Donor ionisation with a valley-orbit-split ground manifold

**Result**

The ionised fraction of donors with a sixfold valley manifold, split into A1, T2 and E levels, is

f = 1 / [1 + g(T) exp((EF − ED)/kT)]

g(T) = 2 [1 + 3 exp(−D_T/kT) + 2 exp(−D_E/kT)]

ED is the A1 level. D_T and D_E are the heights of T2 and E above A1.

**1. Premises and conventions**

- Electron energies increase upward. EF is the electron chemical potential, Ec the conduction-band edge, k the Boltzmann constant.
- The host is a model of bulk Si with six equivalent valleys, at ±x, ±y, ±z in k-space. The donor, a model of P, sits at a site of tetrahedral symmetry Td.
- Donors are identical, do not interact, and exchange electrons with the band in thermal equilibrium.
- A donor is either ionised (no bound electron) or neutral (one bound electron). Doubly occupied donors and higher orbital states are left out.
- The bound electron has one orbital function per valley. The six functions are orthonormal, and the operations of Td permute them without phase factors.
- Spin-orbit and hyperfine coupling are left out, and there is no magnetic field. Each orbital level then has two spin states of equal energy. Nuclear-spin states multiply the weights of both charge states by the same factor, which cancels.
- The energy of a neutral state is measured from that of the ionised donor. ED is thus the energy of the bound electron in the A1 state.

**2. The six orbital levels**

By symmetry all six diagonal elements of the Hamiltonian are equal; call them E0.

The operations that keep valley +x in place also keep −x in place, and they carry the four valleys ±y, ±z into one another. Hence there are two independent couplings:

- −v1 between opposite valleys,
- −v2 between valleys on different axes.

Both are real: for each pair of valleys some operation of Td swaps the two, so the matrix element equals its own complex conjugate.

Write the amplitudes in the order (+x, −x, +y, −y, +z, −z).

(a) Equal amplitudes (1, 1, 1, 1, 1, 1). Each valley couples to one opposite valley and four others:

E(A1) = E0 − v1 − 4v2, one state.

(b) Even amplitudes (a, a, b, b, c, c) with a + b + c = 0. The x component of the Hamiltonian acting on this vector is

(E0 − v1)a − 2v2(b + c) = (E0 − v1 + 2v2)a.

The y and z components follow in the same way. Two amplitudes are free:

E(E) = E0 − v1 + 2v2, two states.

(c) Odd amplitudes (a, −a, b, −b, c, −c). The couplings to the other axes cancel in pairs, and the opposite valley contributes +v1:

E(T2) = E0 + v1, three states.

The odd set transforms like the vector (x, y, z), which is T2 in Td. The even set with zero sum transforms like the traceless combinations of x², y², z², which is E. The count 1 + 2 + 3 = 6 is complete.

The splittings are

D_T = E(T2) − E(A1) = 2v1 + 4v2

D_E = E(E) − E(A1) = 6v2

Take D_T > 0 and D_E > 0, so that A1 is lowest. With spin, the neutral donor has 2 states at ED, 6 at ED + D_T and 4 at ED + D_E.

**3. Grand-canonical sum for one donor**

A state with N electrons and energy E has weight exp(−(E − N·EF)/kT). The ionised state has N = 0 and E = 0, hence weight 1. Each neutral state has N = 1. The sum of weights is

Z = 1 + 2 exp((EF − ED)/kT) + 6 exp((EF − ED − D_T)/kT) + 4 exp((EF − ED − D_E)/kT).

Take out the common factor exp((EF − ED)/kT):

Z = 1 + g(T) exp((EF − ED)/kT),

with g(T) as stated at the top. The probability of the ionised state is its weight divided by Z:

f = 1/Z = 1 / [1 + g(T) exp((EF − ED)/kT)].

This is the result. At half ionisation g exp((EF − ED)/kT) = 1, so EF = ED − kT ln g.

**4. Limits of g and the reference level**

Differentiation gives

dg/dT = (2/kT²) [3D_T exp(−D_T/kT) + 2D_E exp(−D_E/kT)] > 0.

So g rises steadily with T. For T → 0 both exponentials vanish and g → 2. For kT ≫ D_T, D_E both tend to 1 and g → 12. At finite T > 0, therefore, 2 < g < 12.

The first correction at high temperature follows from exp(−D/kT) ≈ 1 − D/kT:

ln g ≈ ln 12 − (3D_T + 2D_E)/(6kT).

The splittings of section 2 give (3D_T + 2D_E)/6 = v1 + 4v2 = E0 − ED. To this order

g exp((EF − ED)/kT) ≈ 12 exp((EF − E0)/kT).

To first order in 1/kT, a constant factor 12 thus belongs with the mean level E0, not with the A1 level.

**5. Fixing EF by charge neutrality**

Further premises: no acceptors, no holes, donor density ND, ellipsoidal valleys with masses ml (once) and mt (twice), and Boltzmann occupation of the band.

The electron density, with two spins and six valleys, is

n = 12 exp(−(Ec − EF)/kT) ∫ d³k/(2π)³ exp(−ε(k)/kT),

where ε(k) is the kinetic energy measured from the valley minimum. The integral is a product of three Gaussian integrals, each equal to √(2πmkT)/ħ with its own mass m. Therefore

n = Nc exp(−(Ec − EF)/kT), Nc = 12 √ml · mt · (kT/2πħ²)^(3/2).

Let EB = Ec − ED be the binding energy of the A1 state. Then

exp((EF − ED)/kT) = (n/Nc) exp(EB/kT).

The result of section 3 can be written (1 − f)/f = g exp((EF − ED)/kT). Neutrality requires n = f·ND. Insert both:

(1 − f)/f = g f (ND/Nc) exp(EB/kT)

f²/(1 − f) = q, q = Nc exp(−EB/kT)/(g ND).

The quadratic f² + qf − q = 0 has one positive root:

f = [−q + √(q² + 4q)]/2 = 2/[1 + √(1 + 4/q)].

At fixed T and ND, a larger g lowers q, and a smaller q lowers f. Thermally populated T2 and E states therefore reduce the ionised fraction.

**6. Numerical illustration: model of P-doped bulk Si, 30 to 100 K**

Donor density: ND = 10¹⁶ cm⁻³.

Assumed model parameters:

- EB = 45 meV
- D_T = 12 meV, D_E = 13 meV
- ml = 0.9 and mt = 0.2 electron masses

Worked case, T = 100 K:

- kT = 8.62 meV
- g = 2 [1 + 3 × 0.248 + 2 × 0.221] = 4.38
- Nc = 5.50 × 10¹⁸ cm⁻³
- q = 0.678
- f = 0.551

The same formulas across the range, with f for constant g = 2 and g = 12 at the same ED:

T = 30 K: g = 2.08; f = 0.00109; with g = 2: 0.00112; with g = 12: 4.55 × 10⁻⁴

T = 60 K: g = 2.91; f = 0.114; with g = 2: 0.135; with g = 12: 0.0577

T = 100 K: g = 4.38; f = 0.551; with g = 2: 0.684; with g = 12: 0.389

Check of the Boltzmann premise: with y = (E − EF)/kT, the Boltzmann occupation exp(−y) exceeds the Fermi occupation 1/(exp(y) + 1) by the fraction exp(−y) of the latter. For E ≥ Ec this fraction is at most n/Nc, which is below 1/100 at all three temperatures.

At 100 K, keeping g = 2 overstates the model's ionised fraction by 24.1 percent. These values belong to the model with its assumed parameters.

The ionised fraction f is plotted against temperature for the full g(T) and for constant g = 2 and g = 12, with ND = 10¹⁶ cm⁻³, EB = 45 meV, D_T = 12 meV, D_E = 13 meV and the masses ml = 0.9 and mt = 0.2 electron masses held fixed. The curve for g(T) runs between the other two and drops further below the g = 2 curve as T rises.

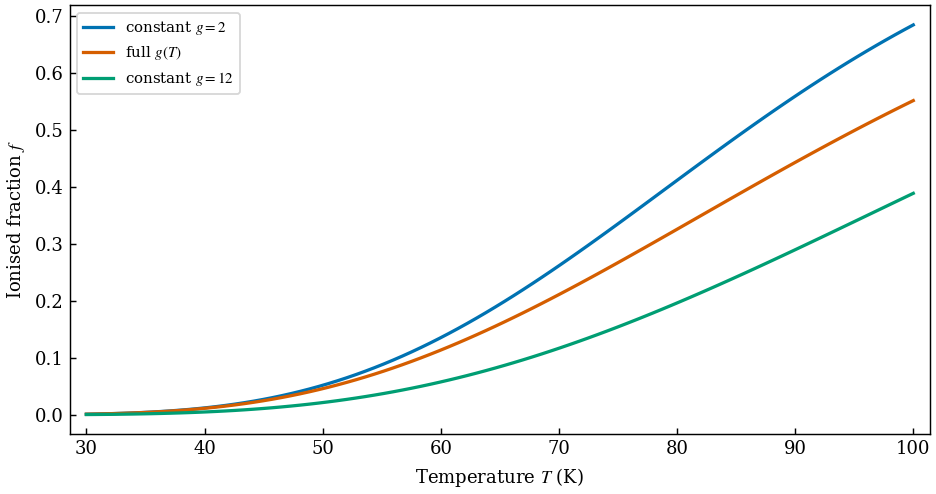

